# Why is the axial field of a positive column independent of the current?

**Question**

For the positive column of a direct-current discharge in a long tube of radius $R$, I have seen the axial field written as

$$E=\frac{\chi}{R}\sqrt{\frac{D_a\,\mathcal E_T}{\mu_e}},$$

where $\chi\approx$ 2.405, $D_a$ is the ambipolar diffusion coefficient, $\mu_e$ the electron mobility and $\mathcal E_T$ the energy lost per electron–ion pair, in volts. Three things puzzle me.

1. The column is a resistive conductor. How can the current drop out of the field?
2. What goes into $\mathcal E_T$? The ambipolar potential seems to diverge at the wall, where the density goes to zero, so I would expect an infinite energy cost per pair.
3. How do I get a number, say for nitrogen at 0.5 Torr in a tube of radius 2 cm?

Could someone derive it from the transport equations?

**Answer**

The formula combines two balances. The particle balance equates ionisation with diffusion to the wall and fixes the electron temperature. The energy balance equates the heating of the electrons with their losses at that temperature and fixes the field. Every term in both is proportional to the plasma density, so the density cancels, and it is left free to take the value that the current requires.

## 1. Conventions and premises

Units are SI, $e$ is the positive elementary charge, $m$ is the electron mass, and $M$ is the mass of a gas molecule or ion. Temperatures and energies are in volts: $T$ stands for $k_B/e$ times the temperature in kelvin, and an energy $\mathcal E$ is $e\mathcal E$ in joules. The tube lies along $z$, and a prime means $d/dr$.

**P1. Geometry.** The column is steady, axisymmetric and uniform along $z$. Magnetic forces are left out.

**P2. Gas.** The gas is weakly ionised, with uniform density $n_g$ and temperature $T_g$, both held fixed when the current changes. The charged particles are electrons and one kind of singly charged positive ion. The ions have the temperature $T_g$.

**P3. Transport.** The mean free paths are much shorter than $R$, and both species move by drift and diffusion. The products $n_g\mu_e$ and $n_g\mu_i$ are constants, with $\mu_i\ll\mu_e$. The electrons are Maxwellian with a uniform temperature $T_e>T_g$, and their drift speed is much smaller than their thermal speed. The Einstein relations give $D_e=\mu_eT_e$ and $D_i=\mu_iT_g$.

**P4. Collisions.** Ionisation takes place in single collisions of electrons with ground-state molecules, at the frequency $\nu_{iz}=n_gK_{iz}(T_e)$ per electron. In collisions the electrons lose energy by ionisation, by excitation of ground-state molecules and by elastic recoil. There is no volume recombination, attachment or collision with excited molecules.

**P5. Quasineutrality.** We have $n_e=n_i=n$ outside a wall layer whose thickness is much smaller than $R$. The density at the edge of that layer is small compared with the density on the axis. The interior is treated in the limit of a thin layer, with the boundary condition $n(R)=0$.

**P6. Wall.** The wall is insulating and absorbs the charged particles that reach it. Across the wall layer the electrons follow the Boltzmann distribution, and the wall collects their one-way Maxwellian flux.

A steady field has no curl, so $\partial E_z/\partial r=\partial E_r/\partial z$, and the right side vanishes by P1. The axial field $E_z\equiv E$ is therefore the same across the whole section; I choose the direction of $z$ so that $E>0$. The radial field is $E_r=-\phi'(r)$, with $\phi(0)=0$.

## 2. The radial flux

Each ionisation makes one electron and one ion, so their radial fluxes obey the same continuity equation:

$$\frac1r\,(r\Gamma_e)'=\frac1r\,(r\Gamma_i)'=\nu_{iz}n_e. \tag{1}$$

The axial fluxes do not appear, because they do not vary with $z$. By subtraction, $r(\Gamma_i-\Gamma_e)$ is constant, and it is zero on the axis. Hence $\Gamma_e=\Gamma_i\equiv\Gamma$ at every radius, and the insulating wall receives no net current.

In the quasineutral interior, P3 gives

$$\Gamma=\mu_i nE_r-D_i n',\qquad \Gamma=-\mu_e nE_r-D_e n'. \tag{2}$$

Equating the two expressions determines the radial field:

$$E_r=-\frac{D_e-D_i}{\mu_e+\mu_i}\,\frac{n'}{n}. \tag{3}$$

Multiplying the first expression in (2) by $\mu_e$, the second by $\mu_i$, and adding eliminates that field:

$$\Gamma=-D_a n',\qquad D_a=\frac{\mu_iD_e+\mu_eD_i}{\mu_e+\mu_i}=\frac{\mu_e\mu_i}{\mu_e+\mu_i}\,(T_e+T_g). \tag{4}$$

Since both temperatures are uniform, so is $D_a$.

## 3. The particle balance fixes the electron temperature

Inserting (4) into (1) gives

$$n''+\frac{n'}{r}+k^2n=0,\qquad k^2=\frac{\nu_{iz}}{D_a}. \tag{5}$$

This is Bessel's equation of order zero, with the solutions $J_0(kr)$ and $Y_0(kr)$. The second diverges on the axis and is discarded. The condition $n(R)=0$ then requires $kR$ to be a zero of $J_0$. The function $J_0$ changes sign at each of its zeros, and a density cannot be negative, so $kR$ must be the first zero, $\chi=$ 2.4048. Thus

$$n(r)=n_0J_0\!\left(\frac{\chi r}{R}\right),\qquad \nu_{iz}=D_a\left(\frac{\chi}{R}\right)^2. \tag{6}$$

Equation (5) is linear and homogeneous, so it leaves the axial density $n_0$ undetermined.

Two quantities built from this profile are needed below. With $(xJ_1)'=xJ_0$, the prime here meaning $d/dx$, the number of electrons per unit length is

$$N=\int_0^R n\,2\pi r\,dr=2\pi n_0R^2\,\frac{J_1(\chi)}{\chi}, \tag{7}$$

where $J_1(\chi)=$ 0.5191. With $dJ_0/dx=-J_1$, the flux to the wall is

$$\Gamma_w=-D_an'(R)=\frac{D_an_0\,\chi J_1(\chi)}{R}. \tag{8}$$

Equations (6) to (8) give $2\pi R\,\Gamma_w=\nu_{iz}N$: per unit length, pairs reach the wall at the rate at which they are made.

The second relation in (6) is a condition on $T_e$. Define $b=n_g\mu_e\mu_i/(\mu_e+\mu_i)$, which is a constant by P3. Then $D_a=b(T_e+T_g)/n_g$, and (6) becomes

$$\frac{K_{iz}(T_e)}{T_e+T_g}=\frac{\chi^2\,b}{(n_gR)^2}. \tag{9}$$

I work in a range of $T_e$ in which the left side increases, so that (9) has at most one root there. For the form $K_{iz}=K_0\exp(-\mathcal E_{iz}/T_e)$, where $\mathcal E_{iz}$ is the ionisation energy, the logarithmic derivative of the left side is

$$\frac{\mathcal E_{iz}}{T_e^2}-\frac{1}{T_e+T_g},$$

which is positive for $0<T_e<\mathcal E_{iz}$. In such a range $T_e$ is determined by $n_gR$ and $T_g$, and it falls as $n_gR$ rises. Neither $n_0$ nor the current enters (9).

## 4. The wall potential is finite

The coefficient in (3) can be written as

$$\frac{D_e-D_i}{\mu_e+\mu_i}=T_e-\frac{\mu_i}{\mu_e+\mu_i}\,(T_e+T_g).$$

I evaluate the potential to leading order in $\mu_i/\mu_e$, where this coefficient is $T_e$. Then (3) reads $\phi'=T_e\,n'/n$, and integration from the axis gives

$$n_e=n_0\,e^{\phi/T_e},\qquad \phi(r)=T_e\ln J_0\!\left(\frac{\chi r}{R}\right). \tag{10}$$

The second expression is the one that diverges at $r=R$. It was obtained from quasineutrality, so it applies to the interior and not to the wall layer. The first expression, the Boltzmann relation, continues through the layer by P6.

Let the wall be at the potential $-\Phi$. The electron density there is $n_0e^{-\Phi/T_e}$. The one-way flux of a Maxwellian is a quarter of its density times its mean speed $\bar v_e=\sqrt{8eT_e/\pi m}$. The thin layer passes on the flux (8) that it receives, so

$$\tfrac14\,n_0\,\bar v_e\,e^{-\Phi/T_e}=\frac{D_an_0\,\chi J_1(\chi)}{R}.$$

The density cancels, and

$$\Phi=T_e\ln\frac{\bar v_eR}{4D_a\,\chi J_1(\chi)}. \tag{11}$$

The drop from the axis to the wall is therefore finite and independent of $n_0$.

The electrons that arrive also bring kinetic energy. The Maxwellian speed distribution is proportional to $v^2e^{-\varepsilon/T_e}\,dv$, with $\varepsilon=mv^2/2e$. Counting arrivals at a surface adds a factor $v$, and $v^3\,dv\propto\varepsilon\,d\varepsilon$. The mean kinetic energy per absorbed electron is then

$$\frac{\int_0^\infty\varepsilon^2e^{-\varepsilon/T_e}\,d\varepsilon}{\int_0^\infty\varepsilon\,e^{-\varepsilon/T_e}\,d\varepsilon}=2T_e. \tag{12}$$

## 5. The energy balance of the electrons

Let $q$ be the radial flux of electron energy, including convection and conduction. The axial energy flux does not vary with $z$ and contributes no divergence. The field does work on the electrons at the rate $-e\,\boldsymbol\Gamma_e\cdot\mathbf E$ per unit volume. Their axial flux is $-\mu_en_eE$ and their radial flux is $\Gamma$, so conservation of energy reads

$$\frac1r\,(rq)'=e\mu_en_eE^2+e\,\Gamma\phi'-e\,n_e\,\nu_{iz}\,\mathcal E_c. \tag{13}$$

Here $\mathcal E_c$ is defined as the collisional energy loss per ionisation. By P4 it has three parts:

$$\mathcal E_c=\mathcal E_{iz}+\sum_j\frac{K_j}{K_{iz}}\,\mathcal E_j+\frac{3m}{M}\,\frac{\nu_m}{\nu_{iz}}\,(T_e-T_g). \tag{14}$$

The first is the ionisation energy itself; the kinetic energy shared between the two outgoing electrons stays in the electron gas. In the second, channel $j$ has the excitation energy $\mathcal E_j$ and the rate coefficient $K_j(T_e)$, so it is excited $K_j/K_{iz}$ times per ionisation.

The third part is elastic recoil. I take the momentum-transfer frequency $\nu_m$ to be independent of speed, so that $\nu_m=e/(m\mu_e)$. For $m\ll M$, elastic collisions remove the excess energy $\tfrac32(T_e-T_g)$ at the rate $(2m/M)\nu_m$, and division by $\nu_{iz}$ gives the term shown. Both $\nu_m$ and $\nu_{iz}$ are proportional to $n_g$, so for a given gas $\mathcal E_c$ is a function of the two temperatures.

Now multiply (13) by $2\pi r$ and integrate from the axis to the wall, including the wall layer.

**Energy flux.** The left side gives $2\pi R\,q(R)$. By (12) this is $2\pi R\,\Gamma_w\,(2eT_e)=e\,\nu_{iz}N\,(2T_e)$.

**Axial heating and collisions.** Since $E$ and $T_e$ are uniform, these terms give $e\mu_eE^2N$ and $-e\,\nu_{iz}N\mathcal E_c$.

**Radial field.** Integrate by parts and use (1) for $(r\Gamma)'$:

$$\int_0^R\Gamma\phi'\,2\pi r\,dr=-2\pi R\,\Gamma_w\Phi-\nu_{iz}\int_0^R\phi\,n_e\,2\pi r\,dr=-\nu_{iz}N\,\bigl(\Phi+\langle\phi\rangle\bigr). \tag{15}$$

The average $\langle\phi\rangle$ is weighted with the electron density, so it is the mean potential at which pairs are born. Each electron thus pays for the climb from its birthplace to the wall.

The boundary term in (15) contains the finite wall potential (11). In the remaining integral the interior solution can be used up to $r=R$ in the thin-layer limit, because $J_0\ln J_0$ tends to zero there. With (7) and (10),

$$\langle\phi\rangle=-c_0T_e,\qquad c_0=-\frac{1}{\chi J_1(\chi)}\int_0^\chi x\,J_0(x)\ln J_0(x)\,dx. \tag{16}$$

Numerical integration gives $c_0=$ 0.592.

Collecting the terms and dividing by $e$ gives

$$\mu_eE^2N=\nu_{iz}N\,\mathcal E_T, \tag{17}$$

with

$$\mathcal E_T=\mathcal E_c+2T_e+(\Phi-c_0T_e). \tag{18}$$

This answers your second question. The energy lost per pair consists of the collisional losses, the kinetic energy that the electron carries to the wall, and its work against the radial field, and all three are finite. The ions have the same radial flux and the opposite charge, so they receive the last part from the radial field. Their radial energy gain is therefore already counted in (18).

## 6. The axial field

The line density $N$ cancels from (17), leaving $E^2=\nu_{iz}\mathcal E_T/\mu_e$. Substituting $\nu_{iz}$ from (6) gives the result:

$$\boxed{\,E=\frac{\chi}{R}\sqrt{\frac{D_a\,\mathcal E_T}{\mu_e}}\,} \tag{19}$$

The ratio $D_a/\mu_e$ is in volts, as is $\mathcal E_T$, so the right side is a voltage divided by a length.

At fixed $n_g$, $T_g$ and $R$, equation (9) fixes $T_e$. That fixes $D_a$ through (4), $\Phi$ through (11), $\mathcal E_c$ through (14), and hence $\mathcal E_T$. None of these equations contains $n_0$, so **under P1–P6 the field does not depend on the plasma density**.

The current enters through the axial drift of the two species:

$$I=e(\mu_e+\mu_i)\,E\,N,\qquad n_0=\frac{\chi\,I}{2\pi e\,(\mu_e+\mu_i)\,E\,R^2J_1(\chi)}. \tag{20}$$

This answers your first question. Ohm's law holds, but the conductance is proportional to $n_0$, and $n_0$ is proportional to $I$. Doubling the current doubles the density at the same field. The resistance per unit length, $E/I$, varies as $1/I$, and $dE/dI=0$ along the steady states.

The explicit factor $1/R$ in (19) is not the whole dependence on radius, since $T_e$ and $\mathcal E_T$ change with $R$. Dividing (17) by $n_g^2$ gives

$$\left(\frac{E}{n_g}\right)^2=\frac{K_{iz}(T_e)\,\mathcal E_T}{n_g\mu_e}. \tag{21}$$

In (11) the radius appears as $R/D_a=n_gR/[b(T_e+T_g)]$. Every quantity on the right of (21) is therefore determined by $n_gR$ and $T_g$. For a given gas at a given temperature, $E/n_g$ is a function of the single product $n_gR$.

## 7. The condition that P5 puts on the current

Poisson's equation, $e(n_i-n_e)=-\epsilon_0\nabla^2\phi$, gives the space charge needed to support the potential (10). Using (5),

$$\nabla^2\phi=T_e\left[\frac{\nabla^2n}{n}-\left(\frac{n'}{n}\right)^2\right]=-T_ek^2\left(1+\frac{J_1^2}{J_0^2}\right),$$

with the Bessel functions taken at $kr$. In terms of the Debye length on the axis, $\lambda_D=\sqrt{\epsilon_0T_e/en_0}$,

$$\frac{n_i-n_e}{n}=\frac{k^2\lambda_D^2}{J_0}\left(1+\frac{J_1^2}{J_0^2}\right). \tag{22}$$

At a distance $s\ll R$ from the wall, $J_0\simeq ks\,J_1(\chi)$, and the leading term of (22) is $\lambda_D^2R/[\chi J_1(\chi)s^3]$. I define the thickness $\delta$ of the wall layer as the distance at which this term equals one:

$$\delta=\left[\frac{\lambda_D^2R}{\chi J_1(\chi)}\right]^{1/3}. \tag{23}$$

By (20), $\delta\propto I^{-1/3}$. The field (19) thus applies at currents large enough that $\delta\ll R$, with the gas state held fixed as in P2 and the collisions restricted as in P4.

## 8. Numerical illustration

Take $R=$ 2 cm, a pressure $p=$ 0.5 Torr and a current of 20 mA. I represent nitrogen by a model gas with $M=$ 28 amu. Its other parameters are assumed round values, so the results below are those of the model and are not measured properties of nitrogen.

The assumed gas temperature is 300 K. The assumed mobilities are given by $n_g\mu_e=$ 1.0 × 10²⁴ (V m s)⁻¹ and $n_g\mu_i=$ 5.0 × 10²¹ (V m s)⁻¹. The model has ionisation and two excitation channels. Each has a rate coefficient of the assumed form $K=K_0\exp(-\mathcal E/T_e)$, with these assumed constants:

| Process | $\mathcal E$ (V) | $K_0$ (m³/s) |
|---|---|---|
| Ionisation | 15 | 1.0 × 10⁻¹⁴ |
| Excitation 1 | 1 | 5.0 × 10⁻¹⁵ |
| Excitation 2 | 8 | 1.0 × 10⁻¹⁴ |

**Gas and mobilities.** In volts, $T_g=$ 0.0259 V. The ideal-gas law gives $n_g=p/(eT_g)=$ 1.61 × 10²² m⁻³. Hence $\mu_e=$ 62.1 m²/(V s) and $\mu_i=$ 0.311 m²/(V s).

**Particle balance.** The root of (9) below $\mathcal E_{iz}$ is $T_e=$ 1.49 V. Equations (4) and (6) then give $D_a=$ 0.468 m²/s and $\nu_{iz}=$ 6770 s⁻¹. From (11), the wall lies $\Phi=$ 13.2 V below the axis.

**Energy per pair.** The terms of (14) and (18) are:

| Term | Energy (V) |
|---|---|
| Ionisation | 15.0 |
| Excitation 1 | 6070 |
| Excitation 2 | 882 |
| Elastic recoil | 36.0 |
| Kinetic energy at the wall, $2T_e$ | 2.98 |
| Work against the radial field, $\Phi-c_0T_e$ | 12.3 |
| Total, $\mathcal E_T$ | 7020 |

Excitation makes up 99.1 per cent of the total, and the two wall terms together make up 0.22 per cent.

**Field.** Equation (19) gives

**$E=$ 8.75 V/cm**,

which corresponds to $E/n_g=$ 5.43 × 10⁻²⁰ V m². At the chosen current, (20) gives $n_0=$ 4.21 × 10¹⁵ m⁻³, and the power per unit length is $IE=$ 17.5 W/m.

**Premises.** The mobility ratio is $\mu_i/\mu_e=$ 0.0050, and the electron drift speed $\mu_eE$ is 0.067 of $\bar v_e$. The electron mean free path $\bar v_e/\nu_m$ is 0.29 mm. The ion mean free path $\bar v_iM\mu_i/e$, with $\bar v_i=\sqrt{8eT_g/\pi M}$, is 0.043 mm. The Debye length is 0.14 mm, and (23) gives $\delta=$ 0.68 mm. Each of these four lengths is below a twentieth of $R$.

**Changing the radius or the current.** In a tube of twice the radius at the same pressure, $T_e$ falls to 1.29 V and $\mathcal E_T$ rises to 2.72 × 10⁴ V. The field becomes 8.03 V/cm, a fall by less than a factor of two. In the original tube at twice the current, $n_0$ rises to 8.43 × 10¹⁵ m⁻³ and the field stays at 8.75 V/cm.

Compared with a pure $1/R$ law, the field of the model gas falls only slowly as the tube widens. The plot shows (19) against $R$ at 0.5 Torr and 300 K, once with $T_e$ found from (9) at each radius and once with $T_e$ and $\mathcal E_T$ held at their values for $R=$ 2 cm. A wider tube has cooler electrons, which lose more energy per pair, and this rise of $\mathcal E_T$ offsets most of the explicit factor $1/R$.

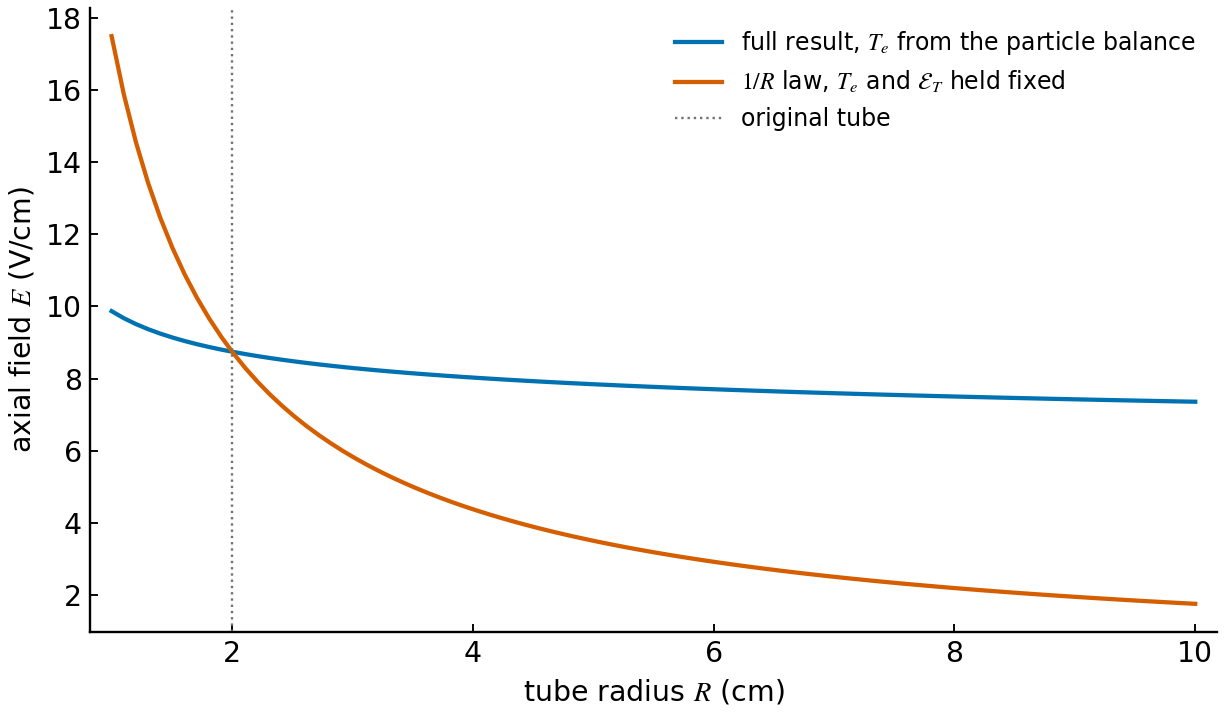

